# Occupation covariances in a biased dot chain: what happens if we change one thing?

Two dots in a biased chain can be anticorrelated even when several dots lie between them. This page derives their covariance from the self-duality of the symmetric simple exclusion process (SSEP), then uses it to predict the response to five changes.

## Model and conventions

The model system is a row of $L$ semiconductor quantum dots, numbered $1,\dots,L$ from the left.

- Each dot has one spin-polarised orbital, with occupation $n_i=0$ or $1$. There is no interaction between dots beyond this exclusion.
- Gates hold all orbitals at the same energy $\varepsilon$. Hopping is incoherent: an electron moves to an empty neighbouring dot at rate $\Gamma$, equal in both directions.
- The left lead fills an empty dot 1 at rate $\Gamma_a\rho_a$ and empties a full one at rate $\Gamma_a(1-\rho_a)$. The right lead does the same at dot $L$ with $\Gamma_b,\rho_b$.
- $\rho_a,\rho_b$ are Fermi functions at energy $\varepsilon$, with chemical potentials $\varepsilon\pm U/2$ (plus for the left lead) and a common temperature $T$.
- Charge sensors read all dots simultaneously. Their readings are taken as error-free until change 5.

Define $a=\Gamma/\Gamma_a$, $b=\Gamma/\Gamma_b$ and

$$\Delta=\rho_a-\rho_b=\tanh\frac{U}{4k_BT},\qquad S=L+a+b-1 .$$

The covariance is $C_{ij}=\langle n_in_j\rangle-\langle n_i\rangle\langle n_j\rangle$, in the steady state and at equal times.

**Reference chain.** $L=$ 6, $T=$ 1 K, $U=$ 0.2 meV, and assumed rates $\Gamma=$ 1000, $\Gamma_a=$ 1000 and $\Gamma_b=$ 1000 per second. The reference pair is dots 2 and 5.

## The question

What happens to $C_{25}$, in sign and size, if we

1. reverse the bias, or multiply all rates by one factor;
2. double $U$;
3. reduce $\Gamma_a$ to 250 per second;
4. lengthen the chain to 13 dots, comparing pairs at the same relative positions;
5. let each sensor misread its dot with an assumed probability of 0.05?

Each change starts again from the reference chain.

## The result we need

### Duality

A hop across a bond has the same effect on the configuration as exchanging the contents of its two dots. The bond generator is therefore $\Gamma(P-1)$, where $P$ is the exchange operator. $P$ commutes with $\sum_k s_k$ whenever the same $2\times2$ matrix $s$ acts on both dots. This is the SU(2) symmetry. Choose

$$s=\begin{pmatrix}0&1\\0&0\end{pmatrix},\qquad e^{s}=\begin{pmatrix}1&1\\0&1\end{pmatrix}.$$

Let the row of $e^s$ say whether a dot belongs to a set $A$, and the column whether it is occupied. The product of these matrices over all dots then has the entries $D(A,n)=\prod_{k\in A}n_k$. It commutes with the bond generators, which are symmetric matrices, so acting on $n$ is the same as acting on $A$. A $k$-point function thus evolves as $k$ excluding particles located at the points of $A$.

The left lead acts on $n_1$ as $\Gamma_a(\rho_a-n_1)$. A dual particle on dot 1 is therefore absorbed at rate $\Gamma_a$ and leaves a factor $\rho_a$. On the right, the rate is $\Gamma_b$ and the factor $\rho_b$.

Let $p_i$ be the probability that a single dual particle starting at $i$ ends in the left lead, and $P_{ij}$ the probability that both members of a pair do. Exclusion blocks two opposite moves of an adjacent pair, whose contributions to the sum of the two $p$ values cancel. The mean number absorbed on the left is therefore still $p_i+p_j$, and

$$\langle n_in_j\rangle=\rho_b^2+\rho_b\Delta(p_i+p_j)+\Delta^2P_{ij},\qquad C_{ij}=\Delta^2\,(P_{ij}-p_ip_j).$$

The lead occupations enter through $\Delta^2$ alone; the bracket depends on geometry and rate ratios.

### Solving for the covariance

The one-particle problem gives a linear profile:

$$\langle n_i\rangle=\frac{\rho_a(L+b-i)+\rho_b(i+a-1)}{S}.$$

Its drop per dot is $g=\Delta/S$. Write $u_i=i+a-1$ and $v_j=L+b-j$ for the effective distances to the left and right leads, and try $C_{ij}=-K u_iv_j$ for $i<j$.

- For non-adjacent pairs, the stationary equation holds because $C$ is linear in each position. At the ends, $u_1=a$ and $v_L=b$ satisfy the absorption conditions.
- For adjacent pairs, the product of the means leaves a source:

$$C_{i-1,i+1}+C_{i,i+2}-2C_{i,i+1}=g^2 .$$

The left side equals $K(u_i+v_{i+1})=K(S-1)$. The end pairs obey the same equation if the linear expressions are continued one site beyond the chain. Hence $K=g^2/(S-1)$, and for $i<j$

$$\boxed{C_{ij}=-\Delta^2\,\frac{(i+a-1)(L+b-j)}{(L+a+b-1)^2(L+a+b-2)}}$$

The solution is unique because the dual particles are eventually absorbed. For $L\to\infty$ at fixed $a$, $b$, $x=i/L$ and $y=j/L$ with $x<y$, it gives $L\,C_{ij}\to-\Delta^2x(1-y)$.

For the reference chain, $\Delta=$ 0.523 and $C_{25}=$ −0.00372.

## Change 1: reverse the bias, or scale all rates

**Reasoning.** Reversal exchanges $\rho_a$ and $\rho_b$, so $\Delta$ changes sign but $\Delta^2$ does not. A common factor in all rates changes the clock, but leaves $a$ and $b$ alone. Neither should affect the covariance.

**Calculation.** $C_{25}$ stays at −0.00372 in both cases. The mean occupations do respond to reversal: since $\rho_a+\rho_b=1$ here, each $\langle n_i\rangle$ becomes $1-\langle n_i\rangle$.

## Change 2: double the bias

**Reasoning.** A larger bias steepens the profile and strengthens the source $g^2$, so the anticorrelation must grow. If $\Delta$ were proportional to $U$, the factor would be 4. The hyperbolic tangent bends over, so expect less than 4.

**Calculation.** The double-argument formula gives $\Delta'=2\Delta/(1+\Delta^2)$, hence

$$\frac{C'_{ij}}{C_{ij}}=\frac{4}{(1+\Delta^2)^2}.$$

For $0<\Delta<1$ this lies between 1 and 4. Here it is 2.47, and $C_{25}$ becomes −0.00917. Halving $T$ at fixed $U$ and fixed rates has the same effect, because $\Delta$ depends on $U/T$.

## Change 3: weaken the left contact

**Reasoning.** Two effects compete. A weaker contact absorbs dual particles more slowly, which increases $u_i$ and favours a larger covariance. It also takes a larger share of the total drop $\Delta$, which flattens the profile inside the chain and weakens the source.

The loss factor is the same for every pair. The gain, $u_i'/u_i$, is largest at dot 1. If the sign of the response depends on the pair, pairs containing dot 1 are the ones that strengthen.

**Calculation.** The parameter $a$ rises from 1 to $a'=$ 4, and $S$ from 7 to $S'=$ 10. The common loss factor is

$$R=\frac{S^2(S-1)}{S'^2(S'-1)},$$

which equals 0.327. The anticorrelation grows if $(u_i+a'-a)R>u_i$, that is, if

$$u_i<\frac{(a'-a)R}{1-R}.$$

The right side is 1.46. In the reference chain $u_i=i$, so pairs with $i=1$ strengthen and all others weaken:

- $C_{15}$ goes from −0.00186 to −0.00243, a factor of 1.31.
- $C_{25}$ goes from −0.00372 to −0.00304, a factor of 0.817.

One contact adjustment thus moves two covariances in opposite directions, although both stay negative.

Does the anticorrelation of dots 1 and 5 keep growing if the left contact is weakened further? The figure shows both covariances, each divided by its reference value, against $\Gamma_a$, with $L=$ 6, $\Gamma=\Gamma_b=$ 1000 per second and the bias and temperature held fixed. It does not: the curve for dots 1 and 5 passes through a maximum and finally drops below the reference value, while that for dots 2 and 5 barely rises before it falls.

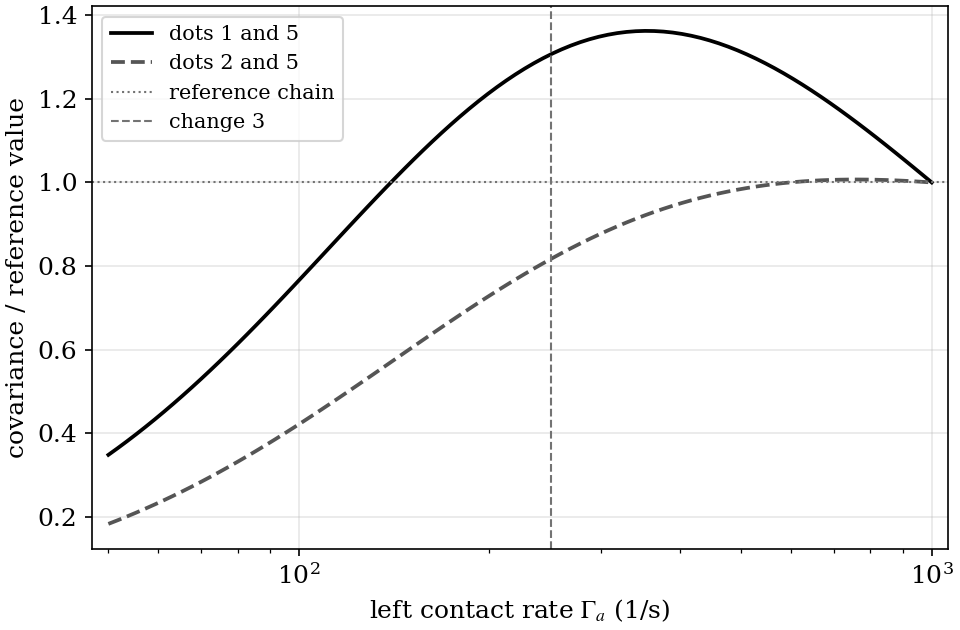

## Change 4: lengthen the chain

**Reasoning.** At fixed relative positions, $u_i/S$ and $v_j/S$ do not change. The remaining factor is $1/(S-1)$, so doubling $S$ should reduce each covariance to slightly less than half. The number of pairs grows roughly as $L^2$, however, so their summed covariance should grow.

**Calculation.** With 13 dots, $S$ doubles to 14. The pair corresponding to dots 2 and 5 is now 4 and 10, with both effective distances doubled. Its covariance is −0.00172, which is 0.462 times the reference value.

For the sum, set $a=b=1$, as here. Choose four numbers from $0,\dots,L+1$ and call the middle two $i<j$. There are $i$ choices below $i$ and $L+1-j$ above $j$, so

$$\sum_{i<j}i(L+1-j)=\binom{L+2}{4},\qquad \sum_{i<j}C_{ij}=-\Delta^2\frac{(L+2)(L-1)}{24(L+1)} .$$

The sum goes from −0.0651 to −0.146, a factor of 2.25. Individual covariances shrink while their total grows. Twice this sum enters the variance of the total electron number, so the anticorrelations lower that variance by an amount proportional to $L$ in a long chain.

## Change 5: imperfect sensors

**Reasoning.** Let each sensor flip its reading with probability $q$, independently of the other sensors and of the occupations. Random flips dilute the shared information but cannot create a correlation. The measured covariance should shrink and, for $q<1/2$, keep its sign.

**Calculation.** For given $n_i$, the mean reading is $q+(1-2q)n_i$. Independence gives

$$C_{ij}^{\rm read}=(1-2q)^2C_{ij}.$$

For $q=$ 0.05 the factor is 0.810, and the measured covariance is −0.00301. A known $q$ can be corrected by dividing by $(1-2q)^2$.

## Summary

| Change | Covariance after change | Factor | Anticorrelation |
|---|---|---|---|
| Reverse bias or scale all rates | −0.00372 | 1 | unchanged |
| Double $U$ | −0.00917 | 2.47 | stronger |
| Weaken left contact, pair 2 and 5 | −0.00304 | 0.817 | weaker |
| Weaken left contact, pair 1 and 5 | −0.00243 | 1.31 | stronger |
| Lengthen chain, corresponding pair | −0.00172 | 0.462 | weaker |
| Sensor errors | −0.00301 | 0.810 | weaker |

For a new change, ask three questions in order. Does it alter $\Delta^2$? Does it alter the effective distances $u_i$ and $v_j$? Does it alter the effective length $S$? If none of these changes, the covariance of the occupations does not change either.